# An off-centre Li⁺ ion in KCl: the reaction field of its cavity, multipole by multipole

## Problem

A Li⁺ ion replaces K⁺ in KCl and sits at a distance $d$ from the site centre. The site is modelled as an empty sphere of radius $R$. Outside it, the crystal is a linear, homogeneous, isotropic dielectric of relative permittivity $\varepsilon$. The ion is an unpolarisable point charge $+e$.

| Quantity | Value | Origin |
|---|---|---|
| lattice constant $a$ | 6.29 Å | compiled value, 300 K, Wikipedia |
| static permittivity $\varepsilon_s$ | 4.815 | compiled value, 300 K, Andeen 1970 |
| high-frequency permittivity $\varepsilon_\infty$ | 2.2 | compiled value, temperature not stated, Pishtshev 2010 |
| cavity radius $R$ | $a/2$ | assumed |
| displacement $d$ | 1.0 Å | assumed |
| stiffness $k$ | 0.25 eV/Å² | assumed |

All energy that does not come from the response of the dielectric is collected, along the line of displacement, in

$$U(d)=U(0)+\tfrac12 k d^2+\tfrac14 b d^4 .$$

The constant $b$ is fixed by the requirement that the ion is in equilibrium at the stated $d$ when the medium responds with $\varepsilon_s$.

1. Derive the reaction energy $W$ of charges in the cavity.
2. Evaluate $W$ for the displaced ion, and the share of the dipole term.
3. Decide whether the site centre is stable with $\varepsilon_\infty$ and with $\varepsilon_s$.
4. Find $b$ and the depth of the off-centre well. Then find what the dipole term alone would give with the same $k$ and $b$.

## Solution, as comments on the steps

SI units are used throughout. The angle between $\mathbf r_i$ and $\mathbf r_j$ is $\theta_{ij}$, and all positions are measured from the cavity centre.

### Comment 1. "Match the potentials at the wall"

Put one charge $q_j$ at $\mathbf r_j$, with $r_j<R$. At the wall $r>r_j$, so its Coulomb potential there has the expansion in $r_j^l/r^{l+1}$. The medium adds a potential that is regular inside the cavity, and the total potential outside decays:

$$\phi_{\rm in}=\frac{q_j}{4\pi\varepsilon_0}\sum_l\left[\frac{r_j^l}{r^{l+1}}+A_l r^l\right]P_l(\cos\theta),\qquad
\phi_{\rm out}=\frac{q_j}{4\pi\varepsilon_0}\sum_l\frac{B_l}{r^{l+1}}P_l(\cos\theta).$$

Continuity of $\phi$ and of $\varepsilon\,\partial\phi/\partial r$ at $r=R$ gives, for each $l$,

$$r_j^l+A_lR^{2l+1}=B_l,\qquad -(l+1)r_j^l+l\,A_lR^{2l+1}=-\varepsilon(l+1)B_l .$$

Eliminating $B_l$ yields

$$A_l=-g_l\,\frac{r_j^l}{R^{2l+1}},\qquad g_l=\frac{(l+1)(\varepsilon-1)}{(l+1)\varepsilon+l},\qquad B_l=\frac{2l+1}{(l+1)\varepsilon+l}\,r_j^l .$$

### Comment 2. "Evaluate the potential at the charge itself"

The Coulomb series in Comment 1 needs $r>r_j$, yet the energy needs the potential at $r=r_j$. There is no conflict. The Coulomb series is used for $r\ge R>r_j$, where it converges. The reaction part,

$$\phi_R(\mathbf r)=-\frac{q_j}{4\pi\varepsilon_0}\sum_l g_l\frac{(r\,r_j)^l}{R^{2l+1}}P_l(\cos\theta),$$

has no source in the cavity, and its series converges for $r\,r_j<R^2$. It is therefore finite at the charge that causes it.

### Comment 3. "Multiply by one half"

Scale all charges by $\lambda$ and raise $\lambda$ from 0 to 1. The reaction potential is then $\lambda\phi_R$, and the work done against it is $\int_0^1\lambda\,d\lambda\sum_i q_i\phi_R(\mathbf r_i)$, which is half the final sum. Hence

$$W=-\frac{1}{8\pi\varepsilon_0}\sum_{l=0}^{\infty}g_l\sum_{ij}q_iq_j\frac{(r_ir_j)^l}{R^{2l+1}}P_l(\cos\theta_{ij}).$$

The double sum includes $i=j$, because each charge feels its own reaction potential. Each pair $i\neq j$ occurs twice. The direct Coulomb energy of the charges is not part of $W$.

A second route confirms the half. For fixed charges, a linear dielectric changes the field energy by $-\tfrac12\int\mathbf P\cdot\mathbf E_0\,dV$, where $\mathbf E_0$ is the field of the charges in vacuum and $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$. Green's theorem gives

$$\int_{r>R}\left|\nabla\frac{P_l}{r^{l+1}}\right|^2dV=\frac{4\pi(l+1)}{(2l+1)R^{2l+1}} .$$

For one charge $q$ at distance $r_1$, the factor $B_l$ then leads to

$$W_l=-\frac{\varepsilon_0(\varepsilon-1)}{2}\left(\frac{q\,r_1^l}{4\pi\varepsilon_0}\right)^2\frac{2l+1}{(l+1)\varepsilon+l}\,\frac{4\pi(l+1)}{(2l+1)R^{2l+1}}=-\frac{g_l\,q^2r_1^{2l}}{8\pi\varepsilon_0R^{2l+1}},$$

in agreement with the charging result.

### Comment 4. "The first two terms are familiar"

With total charge $Q=\sum_i q_i$ and dipole moment $\mathbf p=\sum_i q_i\mathbf r_i$, the double sums for $l=0$ and $l=1$ are $Q^2$ and $p^2$. This gives the Jost and Onsager terms:

$$W_0=-\frac{Q^2}{8\pi\varepsilon_0R}\left(1-\frac1\varepsilon\right),\qquad
W_1=-\frac{\varepsilon-1}{2\varepsilon+1}\,\frac{p^2}{4\pi\varepsilon_0R^3}.$$

### Comment 5. "Li⁺ carries one charge, but the defect is neutral"

The reference is the perfect crystal, with K⁺ at the centre. A linear medium responds to the change in charge: $+e$ at distance $d$, and $-e$ at the centre for the missing K⁺. For $l=0$ the double sum is $e^2-2e^2+e^2=0$. For $l\ge1$ every product with the central charge contains $r=0$ and vanishes. What remains is the Li⁺ ion with itself, for which $P_l(1)=1$:

$$W(d)=-\frac{e^2}{8\pi\varepsilon_0R}\sum_{l=1}^{\infty}g_l\,t^l,\qquad t=\frac{d^2}{R^2}.$$

Leaving out the central $-e$ would add the constant $W_0=$ −1.81 eV. Being independent of $d$, it exerts no force on the ion.

### Comment 6. "Insert the numbers"

The radius is $R=a/2=$ 3.145 Å, so $t=$ 0.1011. With $e^2/(4\pi\varepsilon_0)=$ 14.40 eV Å, the prefactor $e^2/(8\pi\varepsilon_0R)$ is 2.289 eV. For $\varepsilon=\varepsilon_s$ the first two coefficients are $g_1=$ 0.7178 and $g_2=$ 0.6960.

| Part of $W(d)$ | Energy (meV) |
|---|---|
| $l=1$ | −166 |
| $l=2$ | −16.3 |
| $l\ge3$ | −1.80 |
| total | −184 |

The dipole term supplies 90.2 percent of the total.

### Comment 7. "Truncate the series"

The coefficient can be rewritten as

$$g_l=\frac{\varepsilon-1}{\varepsilon+1}\left[1+\frac{1}{(\varepsilon+1)l+\varepsilon}\right].$$

For $\varepsilon>1$ it falls with $l$ towards $(\varepsilon-1)/(\varepsilon+1)$. A geometric series therefore bounds the remainder after order $L$ on both sides:

$$\frac{\varepsilon-1}{\varepsilon+1}\,\frac{t^{L+1}}{1-t}<\sum_{l>L}g_lt^l<g_{L+1}\frac{t^{L+1}}{1-t}.$$

For $L=2$ this places the magnitude of the $l\ge3$ part between 1.727 and 1.804 meV. The sums here run to $l=12$, and the upper bound on the energy left out is 1.95 × 10⁻¹³ eV.

### Comment 8. "The force has no factor one half"

Write $W=\tfrac12e\,\phi_R(d;d)-W_0$, with the constant $W_0$ of Comment 5. Here $\phi_R$ is the reaction potential of the Li⁺ ion; its first argument is the point of observation and the second is the source. The function is symmetric in the two. Differentiating $W$ moves both arguments, and the two equal contributions cancel the half. The outward force is

$$F_R(d)=-\frac{dW}{dd}=\frac{e^2}{4\pi\varepsilon_0R\,d}\sum_{l\ge1}l\,g_l\,t^l ,$$

at fixed $R$. The weight $l$ makes higher multipoles count for more in the force than in the energy. At the given displacement $F_R=$ 0.409 eV/Å, of which the dipole term supplies 81.3 percent.

### Comment 9. "Is the centre stable?"

Near the centre the dipole term is the leading one, and

$$U+W=U(0)+\tfrac12(k-k_R)d^2+O(d^4),\qquad k_R=\frac{2(\varepsilon-1)}{2\varepsilon+1}\,\frac{e^2}{4\pi\varepsilon_0R^3}.$$

The reaction field acts as a negative spring:

- with $\varepsilon_\infty$, $k_R=$ 0.206 eV/Å², which is smaller than $k$, so the centre is a local minimum;
- with $\varepsilon_s$, $k_R=$ 0.332 eV/Å², which is larger than $k$, so the centre is a local maximum along the line.

In this model, with its assumed $R$ and $k$, the step from $\varepsilon_\infty$ to $\varepsilon_s$ drives the ion off centre.

### Comment 10. "Find the well"

Equilibrium at $d$ requires $kd+bd^3=F_R(d)$, so

$$b=\frac{F_R(d)-kd}{d^3}=\text{0.159 eV/Å}^4 .$$

The second derivative of $U+W$ there is

$$k+3bd^2-\frac{e^2}{4\pi\varepsilon_0R\,d^2}\sum_{l\ge1}l(2l-1)g_l\,t^l=\text{0.139 eV/Å}^2 .$$

It is positive, so the point is a local minimum along the line. The rise in $U$ is $\tfrac12kd^2+\tfrac14bd^4=$ 164.7 meV, against $W=$ −184.2 meV. The well therefore lies 19.6 meV below the centre.

### Comment 11. "Keep the dipole term alone"

With the same $k$ and $b$, the truncated energy $\tfrac12(k-k_R)d^2+\tfrac14bd^4$ has its minimum at

$$d_1=\sqrt{\frac{k_R-k}{b}},\qquad \text{with depth}\quad \frac{(k_R-k)^2}{4b}.$$

The values are $d_1=$ 0.720 Å and 10.7 meV. The dipole term holds 90.2 percent of the reaction energy at the given $d$, but its own well has 54.5 percent of the full depth. The depth is the difference between $|W|$ and the rise in $U$, so a small relative change in $W$ becomes a large relative change in the depth.

The energy $U+W-U(0)$ is plotted against the displacement of the ion, for the full series and for the dipole term alone, with $\varepsilon_s=$ 4.815, $R=$ 3.145 Å, $k=$ 0.25 eV/Å² and $b=$ 0.159 eV/Å⁴ held fixed. The two curves nearly coincide close to the centre, then separate as the higher multipoles make the well deeper and move its minimum outwards from $d_1$ to the given $d$.

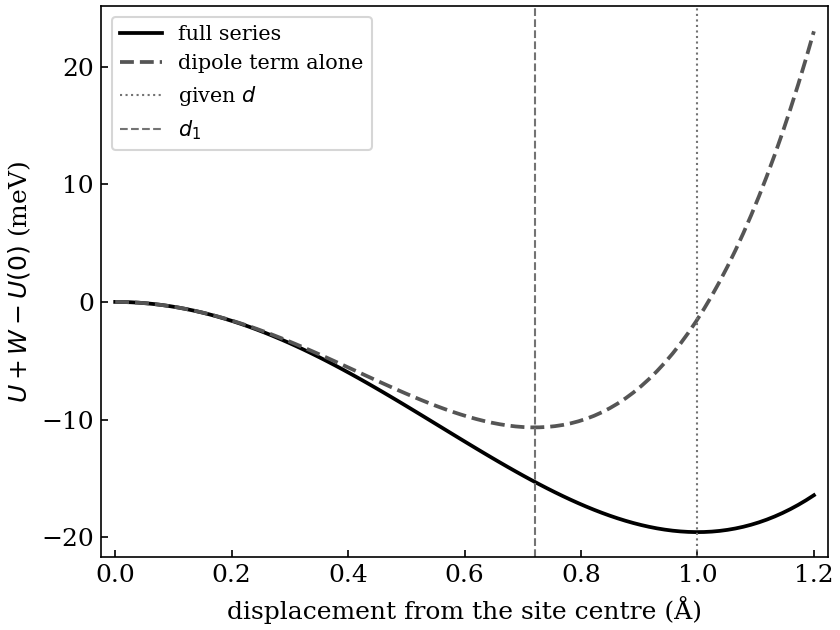

